# Depth of focus gained by a shorter wavelength at fixed half-pitch

**Claim.** Let a periodic pattern have half-pitch $h=k_1\lambda/\mathrm{NA}$ and paraxial depth of focus $D=k_2\lambda/\mathrm{NA}^2$. At fixed $h$, $k_1$ and $k_2$,

$$D=\frac{k_2}{k_1^2}\,\frac{h^2}{\lambda},\qquad \mathrm{NA}=\frac{k_1\lambda}{h}.$$

A shorter wavelength, used with a proportionally lower aperture, gives a larger depth. The derivation has three parts: why $k_2$ stays fixed when $k_1$ does, the elimination of NA, and a line-space image for which $k_2$ can be calculated.

## 1. Premises and conventions

1. The image forms in vacuum. All lengths and angles are image-side, so $\mathrm{NA}=\sin\theta_{\max}<1$.
2. The field is a monochromatic scalar wave with time factor $e^{-i\omega t}$. The $z$ axis points along the propagation direction, and $z=0$ is the plane of best focus.
3. The pattern has period $p=2h$ along $x$ and is uniform along $y$.
4. The mask is thin: its diffraction amplitudes $a_m$ depend neither on the wavelength nor on the angle of illumination.
5. The lens is free of aberrations. It passes every direction with sine up to NA with unit transmission and blocks the rest.
6. The source is a set of mutually incoherent points. Its shape, measured in units of NA, is the same at every wavelength compared.
7. $D$ is the *full* depth, the length of the connected $z$ interval around best focus in which the image meets a stated criterion. The criterion refers to the intensity as a function of $x/p$.
8. Sections 2 to 5 use the paraxial defocus phase. Section 6 drops this approximation for one image.

## 2. Phase acquired on defocus

Take a plane wave whose transverse direction sines form the vector $\mathbf s$, with $s=|\mathbf s|<1$. The Helmholtz equation requires the squared wave-vector components to add up to $(2\pi/\lambda)^2$. The longitudinal component is therefore

$$k_z=\frac{2\pi}{\lambda}\sqrt{1-s^2}.$$

Moving from $z=0$ to $z$ multiplies the wave by $e^{ik_zz}$. Relative to the axial wave, its phase changes by $-\varphi$, where

$$\varphi(s,z)=\frac{2\pi z}{\lambda}\left(1-\sqrt{1-s^2}\right).$$

Multiplying and dividing the bracket by $1+\sqrt{1-s^2}$ gives

$$1-\sqrt{1-s^2}=\frac{s^2}{1+\sqrt{1-s^2}}.$$

The paraxial approximation replaces the denominator by its value 2 at $s=0$:

$$\varphi\simeq\frac{\pi z s^2}{\lambda}.$$

The phase grows with the square of the angle. This square is the origin of $\mathrm{NA}^2$ in the depth.

## 3. Why $k_2$ is a constant at fixed $k_1$

A source point is labelled by a vector $\boldsymbol\sigma$, its direction sines divided by NA. The grating adds $m\lambda/p$ to the $x$ component, so order $m$ travels with

$$\mathbf s_m=\mathrm{NA}\,\boldsymbol\sigma+\frac{m\lambda}{p}\,\hat{\mathbf x}.$$

Divide by NA. From $p=2h$ and $h=k_1\lambda/\mathrm{NA}$,

$$\frac{\lambda}{p\,\mathrm{NA}}=\frac{\lambda}{2h\,\mathrm{NA}}=\frac{1}{2k_1},$$

and the position of the order in the normalised pupil is

$$\boldsymbol\rho_m=\boldsymbol\sigma+\frac{m}{2k_1}\,\hat{\mathbf x}.$$

Neither $\lambda$ nor NA appears separately. At fixed $k_1$ and fixed source shape, the orders stay at the same pupil positions. The same orders pass, namely those with $|\boldsymbol\rho_m|\le1$.

Now introduce the scaled defocus

$$\zeta=\frac{z\,\mathrm{NA}^2}{\lambda}.$$

Since $s_m=\mathrm{NA}\,|\boldsymbol\rho_m|$, the paraxial phase of order $m$ becomes

$$\frac{\pi z s_m^2}{\lambda}=\pi\zeta\,|\boldsymbol\rho_m|^2.$$

The orders from one source point add coherently. Factors common to all of them have modulus one and leave the intensity unchanged. Hence

$$I_{\boldsymbol\sigma}=\left|\sum_{|\boldsymbol\rho_m|\le1}a_m\,e^{2\pi i m x/p}\,e^{-i\pi\zeta|\boldsymbol\rho_m|^2}\right|^2.$$

The total intensity is the sum of $I_{\boldsymbol\sigma}$ over the source points with fixed weights. It depends on $x/p$, $\zeta$, $k_1$, the source shape and the $a_m$, and on nothing else.

Let the criterion hold for $\zeta_-\le\zeta\le\zeta_+$, with both limits finite. Define $k_2=\zeta_+-\zeta_-$. Undoing the scaling gives

$$D=k_2\,\frac{\lambda}{\mathrm{NA}^2}.$$

This proves the depth formula under the premises. It also shows what fixes $k_2$: the criterion, $k_1$, the source shape and the mask amplitudes. Keeping these the same at two wavelengths keeps $k_2$ the same.

**Finite limits are a real condition.** Take a single source point at $\boldsymbol\sigma=-\hat{\mathbf x}/(4k_1)$, with $1/4\le k_1<3/4$.

- Orders 0 and 1 sit at $\mp1/(4k_1)$ and pass.
- Orders $-1$ and 2 sit at $\mp3/(4k_1)$ and are blocked, as are all higher ones.
- The two passing orders have equal $|\boldsymbol\rho|^2$ and acquire equal phases.

The paraxial intensity is then independent of $\zeta$, and no finite $k_2$ exists. The scaling law concerns images whose criterion does fail at some finite defocus on each side.

## 4. Eliminating the aperture

Solve the half-pitch relation for the aperture:

$$\mathrm{NA}=\frac{k_1\lambda}{h}.$$

Insert it into the depth:

$$D=k_2\lambda\left(\frac{h}{k_1\lambda}\right)^2=\frac{k_2}{k_1^2}\,\frac{h^2}{\lambda}.$$

For two wavelengths $\lambda_1$ and $\lambda_2$ at the same $h$, $k_1$ and $k_2$,

$$\frac{D_2}{D_1}=\frac{\lambda_1}{\lambda_2}.$$

The sign of the effect follows from two opposing factors:

$$\frac{D_2}{D_1}=\underbrace{\frac{\lambda_2}{\lambda_1}}_{\text{wavelength alone}}\;\underbrace{\left(\frac{\mathrm{NA}_1}{\mathrm{NA}_2}\right)^2}_{\text{aperture}}
=\frac{\lambda_2}{\lambda_1}\left(\frac{\lambda_1}{\lambda_2}\right)^2.$$

For $\lambda_2<\lambda_1$ the first factor reduces the depth, because a given path difference is a larger phase at a shorter wavelength. The second factor raises it, because the orders converge at smaller angles. The angle enters squared, so the second factor wins by one power.

The outcome depends on what is held fixed. With $k_1$ and $k_2$ constant, the two starting relations give:

| Held fixed | Aperture | Half-pitch | Depth |
|---|---|---|---|
| $h$ | $\mathrm{NA}\propto\lambda$ | constant | $D\propto1/\lambda$ |
| NA | constant | $h\propto\lambda$ | $D\propto\lambda$ |
| $D$ | $\mathrm{NA}\propto\sqrt\lambda$ | $h\propto\sqrt\lambda$ | constant |

The last row follows from $\mathrm{NA}=\sqrt{k_2\lambda/D}$, which gives $h=k_1\sqrt{\lambda D/k_2}$. A shorter wavelength can thus be spent on depth, on resolution, or on a share of each.

## 5. A line-space image with calculable $k_2$

Take equal lines and spaces, a mask of transmission 1 in the openings and 0 elsewhere, and one source point on the axis. With the origin at the centre of an opening,

$$a_m=\int_{-1/4}^{1/4}\cos(2\pi m t)\,dt .$$

This gives $a_0=1/2$, $a_{\pm1}=1/\pi$ and $a_{\pm2}=0$.

The orders sit at $\rho_m=m/(2k_1)$. The first orders pass if $k_1\ge1/2$. The third orders are blocked if $k_1<3/2$. For

$$\tfrac12\le k_1<\tfrac32$$

the image consists of orders 0 and $\pm1$. Both first orders have the same phase $\varphi$ relative to order 0, so

$$U=a_0+2a_1\cos\frac{2\pi x}{p}\;e^{-i\varphi}.$$

Its squared modulus is

$$I=a_0^2+4a_1^2\cos^2\frac{2\pi x}{p}+4a_0a_1\cos\varphi\,\cos\frac{2\pi x}{p}.$$

The squared cosine contains a constant and a component of period $p/2$. The component of period $p$ therefore has the coefficient

$$F(\varphi)=4a_0a_1\cos\varphi=\frac2\pi\cos\varphi .$$

**Criterion.** $F$ must keep at least a fraction $q$ of its in-focus value, with $0<q<1$. On the connected interval around focus this means

$$|\varphi|\le\arccos q .$$

The paraxial phase is $\varphi=\pi\zeta/(4k_1^2)$. The limits are $\zeta_\pm=\pm4k_1^2\arccos(q)/\pi$, and their separation is

$$k_2=\frac{8k_1^2}{\pi}\arccos q .$$

Inserting this into the result of Section 4 gives

$$D=\frac{8\arccos q}{\pi}\,\frac{h^2}{\lambda}.$$

Here $k_1$ cancels. For an axial source point the depth is set by the angle of the first orders, $\sin\theta_1=\lambda/(2h)$, and the aperture matters through the choice of orders it admits. Lowering NA in proportion to $\lambda$ keeps that choice, and $k_1$, unchanged.

**Cross-check with a rim-phase rule.** Suppose instead that the phase between axis and pupil rim may not exceed $\Phi$. The rim has $\rho=1$ and phase $\pi\zeta$, so $|\zeta|\le\Phi/\pi$ and $k_2=2\Phi/\pi$. At $k_1=1/2$ the first orders lie on the rim. The line-space formula then gives $k_2=2\arccos(q)/\pi$, which is the rim-phase rule with $\Phi=\arccos q$.

## 6. The same image without the paraxial approximation

Set $u=\lambda/(2h)=\sin\theta_1$, with $u<1$. The criterion $|\varphi|\le\arccos q$ is unchanged, but the phase is now the full one from Section 2. Its two limits in $z$ are separated by

$$D_{\mathrm f}=\frac{\lambda\arccos q}{\pi\left(1-\sqrt{1-u^2}\right)}.$$

With the identity of Section 2 and $u^2=\lambda^2/(4h^2)$,

$$D_{\mathrm f}=\frac{4\arccos q}{\pi}\,\frac{h^2}{\lambda}\left(1+\sqrt{1-\frac{\lambda^2}{4h^2}}\right).$$

Three consequences follow.

- **Size of the correction.** The ratio to the paraxial depth is
$$\frac{D_{\mathrm f}}{D}=\frac{1+\sqrt{1-u^2}}{2}<1 ,$$
so the paraxial formula overstates the depth.
- **Direction of the effect.** Both $h^2/\lambda$ and the bracket are positive and fall as $\lambda$ rises. Hence $D_{\mathrm f}$ increases whenever $\lambda$ is shortened at fixed $h$.
- **Size of the gain.** For $\lambda_2<\lambda_1$,
$$\frac{D_{\mathrm f,2}}{D_{\mathrm f,1}}=\frac{\lambda_1}{\lambda_2}\,\frac{1+\sqrt{1-u_2^2}}{1+\sqrt{1-u_1^2}}>\frac{\lambda_1}{\lambda_2},$$
because $u_2<u_1$. The paraxial formula understates the gain while overstating each depth.

An angle-dependent weight on the first orders would not alter these depths. It would rescale $a_1$, and $a_1$ cancels from $F(\varphi)/F(0)=\cos\varphi$.

## 7. Numerical illustration

Lines and spaces of half-pitch 16 nm are imaged at 6.7 nm and, for comparison, at 13.5 nm. The model is that of Section 5, with an assumed $k_1=$ 0.55 and an assumed tolerance $q=$ 0.8. This $k_1$ lies in the interval required for three-order imaging.

**Step 1: depth factor.** $k_2=8k_1^2\arccos(q)/\pi=$ 0.496. It is the same at both wavelengths.

**Step 2: apertures and depths.** NA follows from $k_1\lambda/h$, $D$ from $k_2\lambda/\mathrm{NA}^2$, and $D_{\mathrm f}$ from Section 6.

| Wavelength (nm) | NA | Paraxial $D$ (nm) | Full-phase $D_{\mathrm f}$ (nm) |
|---|---|---|---|
| 13.5 | 0.464 | 31.1 | 29.6 |
| 6.7 | 0.230 | 62.6 | 61.9 |

**Step 3: gain.** The shorter wavelength alone contributes a factor 0.496. The lower aperture contributes $(\mathrm{NA}_1/\mathrm{NA}_2)^2=$ 4.06. Their product is the paraxial gain,

$$\frac{D_2}{D_1}=\frac{\lambda_1}{\lambda_2},$$

with the value 2.01. The full phase gives a gain of 2.09, larger than the paraxial one as Section 6 requires.

Both depths grow as the wavelength is shortened, and the gap between the paraxial and the full-phase curve closes. The curves show $D$ and $D_{\mathrm f}$ against wavelength at a fixed half-pitch of 16 nm, with $k_1=$ 0.55 and $q=$ 0.8. The vertical lines mark the two wavelengths compared, $\lambda_2=$ 6.7 nm and $\lambda_1=$ 13.5 nm.

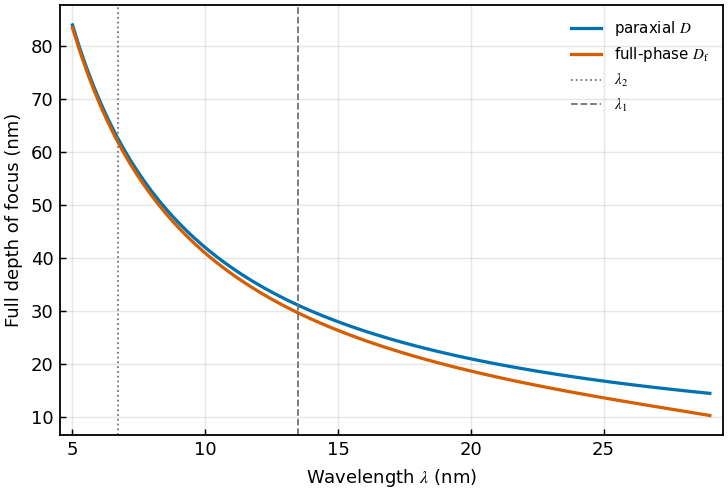

At 6.7 nm the model image therefore tolerates a defocus of ±31.0 nm about best focus, against ±14.8 nm at 13.5 nm, for the same half-pitch and the same $k_1$.